Driving-force threshold for nucleating the metastable phase first

Consider a model amorphous ZrO₂ film on an electrode, held at fixed temperature T and pressure. Two crystals compete to nucleate in it: phase 1, monoclinic, is assumed to be the stable one, and phase 2, tetragonal, is assumed to be metastable. The metastable crystal has the smaller bulk driving force. It can still have the lower nucleation barrier if its interface with the amorphous film costs less energy. The derivation below finds the driving force at which the order of the two barriers reverses.

1. Premises and conventions

(a) The amorphous film and both crystals have the same composition and the same volume v per formula unit. Elastic and electrostatic energies are set to zero.

(b) The chemical potentials per formula unit are μ_a for the amorphous film, μ₁ for the stable crystal and μ₂ for the metastable crystal, with μ₁ < μ₂. The driving force to the stable phase and the free-energy offset between the crystals, both per volume and both counted positive, are

g = (μ_a − μ₁)/v,  D = (μ₂ − μ₁)/v.

(c) The interface between crystal i and the amorphous film has the isotropic energy σᵢ per area. It does not depend on the size of the nucleus or on g.

(d) A nucleus of either phase is a spherical cap of radius R on the flat electrode, lying wholly within the film. Its contact angle θ, measured through the crystal, obeys Young's equation and satisfies 0 < θ ≤ π. Both phases have the same θ.

(e) Nucleation is steady. The rate per electrode area is Jᵢ = A exp(−Wᵢ*/(k_B T)), where Wᵢ* is the barrier and the prefactor A is the same for both phases.

By (b), the driving force to the metastable phase is

g₂ = (μ_a − μ₂)/v = (μ_a − μ₁)/v − (μ₂ − μ₁)/v = g − D.  (1)

For the stable phase g₁ = g. In what follows g is varied through μ_a, while T, D, σ₁, σ₂ and θ are held fixed.

2. Work of forming a cap

Write u = cos θ and place the centre of the sphere at height zero. The cap then occupies heights z from Ru to R. A slice at height z has area π(R² − z²), so the volume is

V = ∫ π(R² − z²) dz, from Ru to R,
V = πR³(2 − 3u + u³)/3 = πR³(2 + u)(1 − u)²/3.

The last form follows from (2 + u)(1 − u)² = 2 − 3u + u³. A spherical zone of height dz has area 2πR dz, so the curved interface has area 2πR²(1 − u). The base has area πR²(1 − u²).

Forming the cap changes the free energy in three ways. The volume contributes −gᵢV. The curved interface contributes σᵢ times its area. On the base, an electrode–amorphous interface of energy σ_ae is replaced by an electrode–crystal interface of energy σ_ie. Young's equation reads

σ_ae − σ_ie = σᵢu,

so the base contributes −σᵢu times its area. The two interface terms add to

πR²σᵢ[2(1 − u) − u(1 − u²)] = πR²σᵢ(2 − 3u + u³).

The same polynomial appears in the volume. Define the wetting factor

f = (2 + u)(1 − u)²/4.  (2)

The work of forming a cap of phase i is then

Wᵢ(R) = f [4πR²σᵢ − (4π/3)R³gᵢ].  (3)

For 0 < θ ≤ π the factor f is positive. At θ = π it equals 1, and (3) becomes the work of forming a complete sphere. Since both phases have the same θ, they have the same f.

3. The barrier of each phase

Differentiating (3) gives

dWᵢ/dR = 4πfR(2σᵢ − gᵢR).

Suppose first that gᵢ > 0. The derivative is positive for R below 2σᵢ/gᵢ and negative above it. The work therefore has its maximum at the critical radius

Rᵢ* = 2σᵢ/gᵢ.  (4)

Inserting this radius into (3) gives

Wᵢ* = f [16πσᵢ³/gᵢ² − (32π/3)σᵢ³/gᵢ²] = 16πfσᵢ³/(3gᵢ²).  (5)

Suppose instead that gᵢ ≤ 0. The derivative is then positive for every R > 0, and the work rises without bound. No finite barrier leads to a growing crystal. By (1), this is the situation of the metastable phase when g ≤ D. The barriers can therefore be compared for g > D, where both are finite.

4. Comparing the barriers

For g > D, equations (1) and (5) give

W₁* = 16πfσ₁³/(3g²),
W₂* = 16πfσ₂³/[3(g − D)²].

The common factor 16πf/3 cancels in the ratio. Define

r = (σ₂/σ₁)^(3/2).  (6)

Then r² = (σ₂/σ₁)³, and

W₂*/W₁* = [r g/(g − D)]².  (7)

The quantity in brackets is positive because g > D > 0. Its square is below 1 exactly when the quantity itself is below 1. Hence

W₂* < W₁*  ⇔  r g < g − D  ⇔  (1 − r)g > D.  (8)

Two cases follow.

If r ≥ 1, the left side of the last inequality is zero or negative, while D is positive. No driving force satisfies it, and the stable phase has the lower barrier at every g > D.

If r < 1, division by the positive number 1 − r gives the threshold:

W₂* < W₁*  ⇔  g > g_c,  g_c = D/(1 − r).  (9)

Since 0 < r < 1, g_c is larger than D, so the threshold lies inside the range where (7) holds. This leaves three ranges of driving force:

• For 0 < g ≤ D, the stable phase has a finite barrier and the metastable phase has none.
• For D < g < g_c, both barriers are finite and that of the stable phase is lower.
• For g > g_c, the barrier of the metastable phase is lower.

A positive driving force to the metastable phase is thus necessary but not sufficient for it to have the lower barrier. As r tends to 0 the threshold tends to D. As r tends to 1 from below, the threshold grows without bound.

At g = g_c the driving force to the metastable phase is g_c − D = rD/(1 − r). Both barriers then have the common value

W_c = 16πfσ₁³(1 − r)²/(3D²).  (10)

5. From the lower barrier to the first nucleus

The threshold (9) compares energies and does not involve the prefactor. Premise (e) turns it into a statement about rates:

J₂/J₁ = exp[(W₁* − W₂*)/(k_B T)].  (11)

Let nuclei of the two phases appear as independent Poisson processes with constant rates on an electrode area S. The probability that no nucleus of either kind has appeared by time t is exp[−(J₁ + J₂)St]. The probability that the first nucleus appears between t and t + dt and is metastable is this factor times J₂S dt. Integration over all times gives

P₂ = ∫ J₂S exp[−(J₁ + J₂)St] dt, from 0 to ∞,
P₂ = J₂/(J₁ + J₂) = 1/{1 + exp[−(W₁* − W₂*)/(k_B T)]}.  (12)

Thus P₂ exceeds 1/2 exactly when W₂* < W₁*. Under the stated premises, g > g_c is the condition for the metastable phase to be the more probable first nucleus.

6. Where the advantage is greatest

Take σ₂ < σ₁ and write q = σ₂/σ₁, so that r = q^(3/2). By (5), the derivative of each barrier with respect to g is

dWᵢ*/dg = −32πfσᵢ³/(3gᵢ³) = −(4π/3)f(Rᵢ*)³ = −Vᵢ*,

where Vᵢ* is the volume of the critical cap. The advantage of the metastable phase, W₁* − W₂*, therefore changes as

d(W₁* − W₂*)/dg = V₂* − V₁*.  (13)

Both caps have the same shape, so the sign of (13) is the sign of R₂* − R₁*. By (4),

R₂* > R₁*  ⇔  σ₂/(g − D) > σ₁/g  ⇔  qg > g − D  ⇔  g < D/(1 − q).

The advantage rises up to the driving force

g_m = D/(1 − q)  (14)

and falls beyond it. Since 0 < q < 1, we have r = q^(3/2) < q, and so g_m > g_c. At g_m the two critical radii are equal, and g_m − D = qg_m. The greatest advantage is

(W₁* − W₂*)_max = (16πfσ₁³/3)(1/g_m²)(1 − q³/q²) = 16πfσ₁³(1 − q)³/(3D²).  (15)

This result also shows what the premise of equal prefactors contributes. If the prefactors are A₁ and A₂ instead, J₂ > J₁ requires

W₁* − W₂* > k_B T ln(A₁/A₂).

For a fixed ratio A₁/A₂, no driving force meets this condition when the right side equals or exceeds the greatest advantage (15).

The premise of equal wetting factors can be relaxed in the same way. With factors f₁ and f₂, the ratio (7) acquires the factor f₂/f₁. The steps leading to (9) then hold with r replaced by r√(f₂/f₁), provided that this product is below 1.

7. Numerical illustration: tetragonal against monoclinic ZrO₂

Take a model film of thickness 10 nm at 700 K. The assumed interface energies with the amorphous film are σ₁ = 0.30 J/m² for the monoclinic crystal and σ₂ = 0.24 J/m² for the tetragonal crystal. The assumed offset is D = 200 J/cm³, and the assumed common contact angle is 90°. The results belong to this model.

Equation (2) gives f = 0.500. The interface-energy ratio is q = 0.800, and (6) gives r = 0.716. The threshold is

g_c = D/(1 − r) = 703 J/cm³.

To test both sides of it, take two assumed driving forces to the monoclinic phase, 500 J/cm³ and 900 J/cm³. Equations (5) and (12) give the following.

Below the threshold, at g = 500 J/cm³:
W₁* = 5.65 eV (monoclinic)
W₂* = 8.03 eV (tetragonal)
P₂ = 6.81 × 10⁻¹⁸

At the threshold, g = g_c:
W₁* = W₂* = 2.86 eV
P₂ = 1/2

Above the threshold, at g = 900 J/cm³:
W₁* = 1.74 eV (monoclinic)
W₂* = 1.48 eV (tetragonal)
P₂ = 0.988

At the lower driving force the tetragonal phase already has a positive driving force of 300 J/cm³, yet its barrier is the higher one. At the higher driving force the order is reversed, and the first nucleus is more probably tetragonal.

The driving force g to the monoclinic phase is varied in the figure, which shows both barriers on a logarithmic scale for fixed σ₁ = 0.30 J/m², σ₂ = 0.24 J/m², D = 200 J/cm³ and θ = 90°. Both barriers fall as g rises, but the tetragonal one falls faster at first and crosses the monoclinic one at g_c = 703 J/cm³. To the left of the crossing the monoclinic barrier is the lower one, and to the right the tetragonal barrier is.

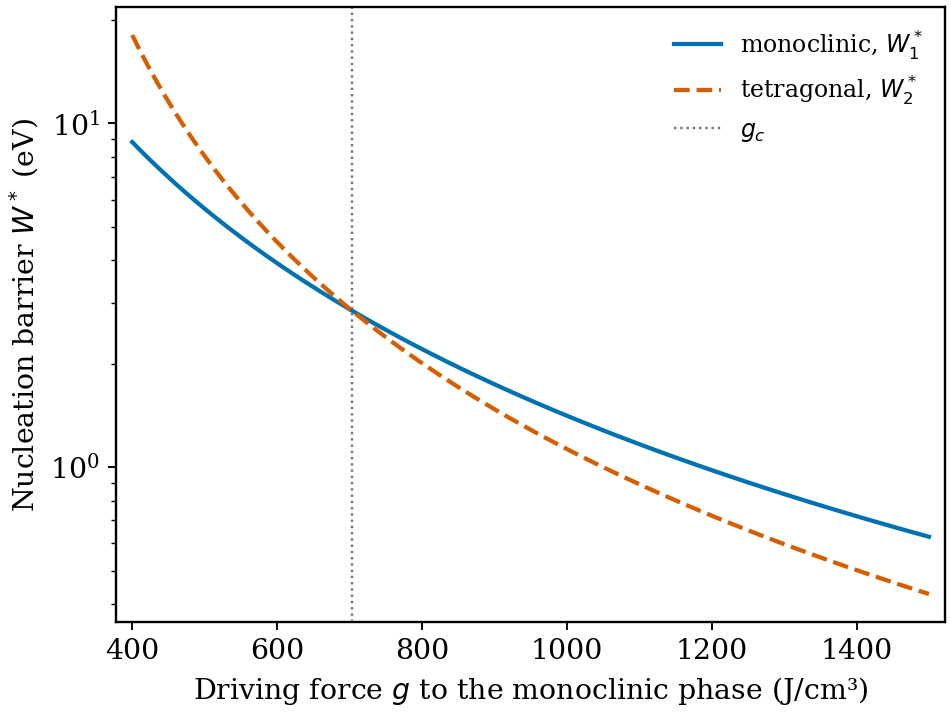

The critical radii at the lower driving force are 1.20 nm for the monoclinic cap and 1.60 nm for the tetragonal cap. Both cap heights, R*(1 − cos θ), are smaller than the film thickness. By (4) the critical radii shrink as g rises, so the caps also fit within the film in the other two cases.

The advantage of the tetragonal phase is greatest at g_m = 1000 J/cm³, where it amounts to 0.282 eV. At 700 K, a prefactor ratio A₁/A₂ of 108 would cancel this greatest advantage. With equal prefactors, the tetragonal phase is the more probable first nucleus at every driving force above 703 J/cm³ in this model.